\section*{Problem}

A spherical palladium--silver particle with silver fraction 0.2 takes up hydrogen from ideal H$_2$ gas at 300 K. Its two hydride phases stay coherent. On desorption the limiting plateau pressure is 200 Pa. Find the limiting absorption pressure.

\textbf{Elastic data.} The compiled room-temperature constants, listed by D. N. Blaschke, are as follows.

\begin{center}
\begin{tabular}{lccc}
 & $C_{11}$ (GPa) & $C_{12}$ (GPa) & $C_{44}$ (GPa)\\
Pd & 227.1 & 176.04 & 71.73\\
Ag & 123.99 & 93.67 & 46.12
\end{tabular}
\end{center}

The model particle is assumed to be isotropic. Its constants $C_{ij}$ are weighted by the metal composition and then Voigt-averaged. Hydrogen is assumed to leave them unchanged.

\textbf{Hydrogen data.} Occupancy $c$ counts hydrogen atoms per interstitial site. The following parameters are assumed:
\begin{itemize}
\item volume per site, $v=0.015\,\mathrm{nm^3}$;
\item linear strain per unit occupancy, $e=0.06$;
\item largest attainable occupancy, $m=0.4$;
\item interaction energy, $W=240\,\mathrm{meV}$.
\end{itemize}
The stress-free free energy per site is assumed to be
\begin{equation}
g(c)=g_0c+kT\left[c\ln\frac{c}{m}+(m-c)\ln\left(1-\frac{c}{m}\right)\right]+Wc(m-c),
\end{equation}
where $g_0$ is a constant.

\textbf{Further premises.} Strains are small, the surface is free of traction, and interface energy is zero. The occupancy depends on radius alone. At each total hydrogen content, hydrogen redistributes inside the sphere until the free energy is lowest.

\section*{Solution}

\subsection*{Step 1: the price of coherence}

\emph{Predict: does the elastic energy depend on which phase forms the core?}

Let $u(r)$ be the radial displacement, $\theta=u'+2u/r$ the dilation, and $\kappa$ and $G$ the bulk and shear moduli. Mechanical equilibrium makes
\begin{equation}
\left(\kappa+\tfrac43G\right)\theta-3\kappa ec=\sigma_{rr}+4G\,\frac{u}{r}
\end{equation}
constant within each phase. Since $\sigma_{rr}$ and $u$ are continuous, it has the same value across the interface too. Hence $\theta$ is linear in $c$, and the stress trace $\sigma_{kk}=\kappa(3\theta-9ec)$ becomes
\begin{equation}
\sigma_{kk}=B-2Mec,\qquad M=\frac{18\kappa G}{3\kappa+4G}=\frac{E}{1-\nu},
\end{equation}
with $B$ a constant, $E$ Young's modulus and $\nu$ Poisson's ratio. A traction-free body in equilibrium has zero volume-averaged stress, so $B=2Me\bar c$, where $\bar c$ is the mean occupancy.

For the same body the integral of stress times total strain vanishes. The elastic energy per volume is therefore
\begin{equation}
-\tfrac12\left\langle ec\,\sigma_{kk}\right\rangle=Me^2\left(\langle c^2\rangle-\bar c^{\,2}\right).
\end{equation}
Angle brackets denote volume averages. The answer to the prediction is no: exchanging core and shell at fixed phase fractions leaves this variance unchanged.

\subsection*{Step 2: the coherent phases}

Put $A=vMe^2$, an energy per site. The total free energy per site is
\begin{equation}
f=\langle g(c)+Ac^2\rangle-A\bar c^{\,2}.
\end{equation}

\emph{Predict: on which curve should the common tangent be drawn?}

At fixed $\bar c$ the last term is fixed, so the tangent belongs to $\varphi(c)=g(c)+Ac^2$. Let it touch at $c_1<c_2$ with slope $s$, and let $D=c_2-c_1$. The variable part of $\varphi$ is symmetric about $m/2$ once linear terms are removed. Thus $c_{1,2}=m(1\mp\delta)/2$ and $D=m\delta$, where $\delta$ is the positive root of
\begin{equation}
\ln\frac{1+\delta}{1-\delta}=\frac{m(W-A)}{kT}\,\delta .
\end{equation}

\subsection*{Step 3: why the plateau splits}

Between the tangent points $f$ is the tangent line minus $A\bar c^{\,2}$. The chemical potential per hydrogen atom is its slope:
\begin{equation}
\mu=\frac{df}{d\bar c}=s-2A\bar c,\qquad c_1<\bar c<c_2 .
\end{equation}

\emph{Predict: can the two-phase particle rest at a fixed gas pressure?}

It cannot. The gas fixes $\mu$, and the particle lowers $f-\mu\bar c$. In the mixture this function has second derivative $-2A<0$, so a stationary point there is a maximum.

Outside the tangent points the particle is uniform and $\mu=g'(c)$. These branches join the mixture continuously, because $g'(c_i)=s-2Ac_i$. They are stable where
\begin{equation}
g''(c)=\frac{kT\,m}{c(m-c)}-2W>0 .
\end{equation}
This curvature has equal values at $c_1$ and $c_2$ and grows away from them towards $0$ and $m$. One check at $c_1$ therefore covers both branches.

If the check is passed, $\mu$ rises up to $c_1$, falls to $c_2$, and rises again. On absorption the dilute state loses its local minimum at $\mu(c_1)$; on desorption the rich state loses its own at $\mu(c_2)$. Hence
\begin{equation}
\mu_{\mathrm{abs}}-\mu_{\mathrm{des}}=2AD .
\end{equation}

\subsection*{Step 4: from chemical potential to pressure}

\emph{Predict: which factor enters because the gas is diatomic?}

Equilibrium with ideal H$_2$ requires $\mu=\frac12\mu_{\mathrm{H_2}}=\text{constant}+\frac12kT\ln p$. The difference just found then gives
\begin{equation}
\boxed{\ln\frac{p_{\mathrm{abs}}}{p_{\mathrm{des}}}=\frac{4vMe^2D}{kT}}
\end{equation}
The diatomic gas doubles the factor 2 to 4.

\subsection*{Step 5: numbers}

The Voigt averages of the composition-weighted constants are
\begin{align}
\kappa&=\frac{C_{11}+2C_{12}}{3}=175\,\mathrm{GPa},\\
G&=\frac{C_{11}-C_{12}+3C_{44}}{5}=49.3\,\mathrm{GPa}.
\end{align}
They give $M=215\,\mathrm{GPa}$. Hence
\begin{equation}
A=(0.015\,\mathrm{nm^3})(215\,\mathrm{GPa})(0.06)^2=72.5\,\mathrm{meV}.
\end{equation}

The thermal energy is $kT=25.9\,\mathrm{meV}$, so $m(W-A)/kT=2.59$. This exceeds 2, the condition for a positive root. The root is $\delta=0.749$, which yields
\begin{equation}
c_1=0.0503,\qquad c_2=0.350,\qquad D=0.299.
\end{equation}
The stability check gives $g''(c_1)=108\,\mathrm{meV}>0$, so the boxed formula applies:
\begin{equation}
\ln\frac{p_{\mathrm{abs}}}{p_{\mathrm{des}}}
=\frac{4(72.5\,\mathrm{meV})(0.299)}{25.9\,\mathrm{meV}}
=3.36.
\end{equation}
The pressure ratio is 28.8, and
\begin{equation}
p_{\mathrm{abs}}=(200\,\mathrm{Pa})(28.8)=5.77\,\mathrm{kPa}.
\end{equation}
This is the model particle's absorption limit, since it rests on the assumed parameters.

The pressure climbs to a maximum at $c_1$, falls through the two-phase range to a minimum at $c_2$, and then climbs again; the maximum is the absorption limit and the minimum the desorption limit. Plotted against the mean occupancy $\bar c$ is the H$_2$ pressure that satisfies $\mu=\frac12\mu_{\mathrm{H_2}}$, at 300 K and silver fraction 0.2, with its scale set by $p_{\mathrm{des}}=200\,\mathrm{Pa}$.

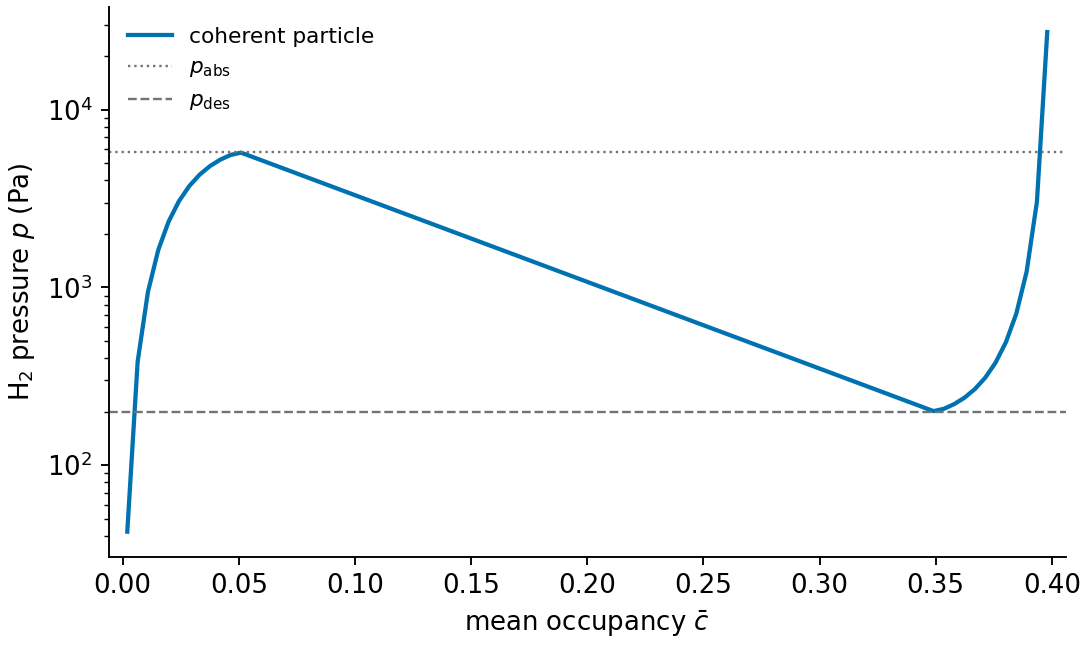

\subsection*{Step 6: check the choice of gap}

\emph{Predict: would the miscibility gap of the stress-free phases give a larger or a smaller hysteresis?}

Setting $A=0$ in the equation for $\delta$ gives the stress-free gap $D_0=0.376$. It is wider than the coherent gap $D=0.299$. Inserting $D_0$ in the boxed formula would raise the logarithm from 3.36 to 4.23. Coherence thus acts twice: it splits the plateau, and it narrows the gap that multiplies the splitting.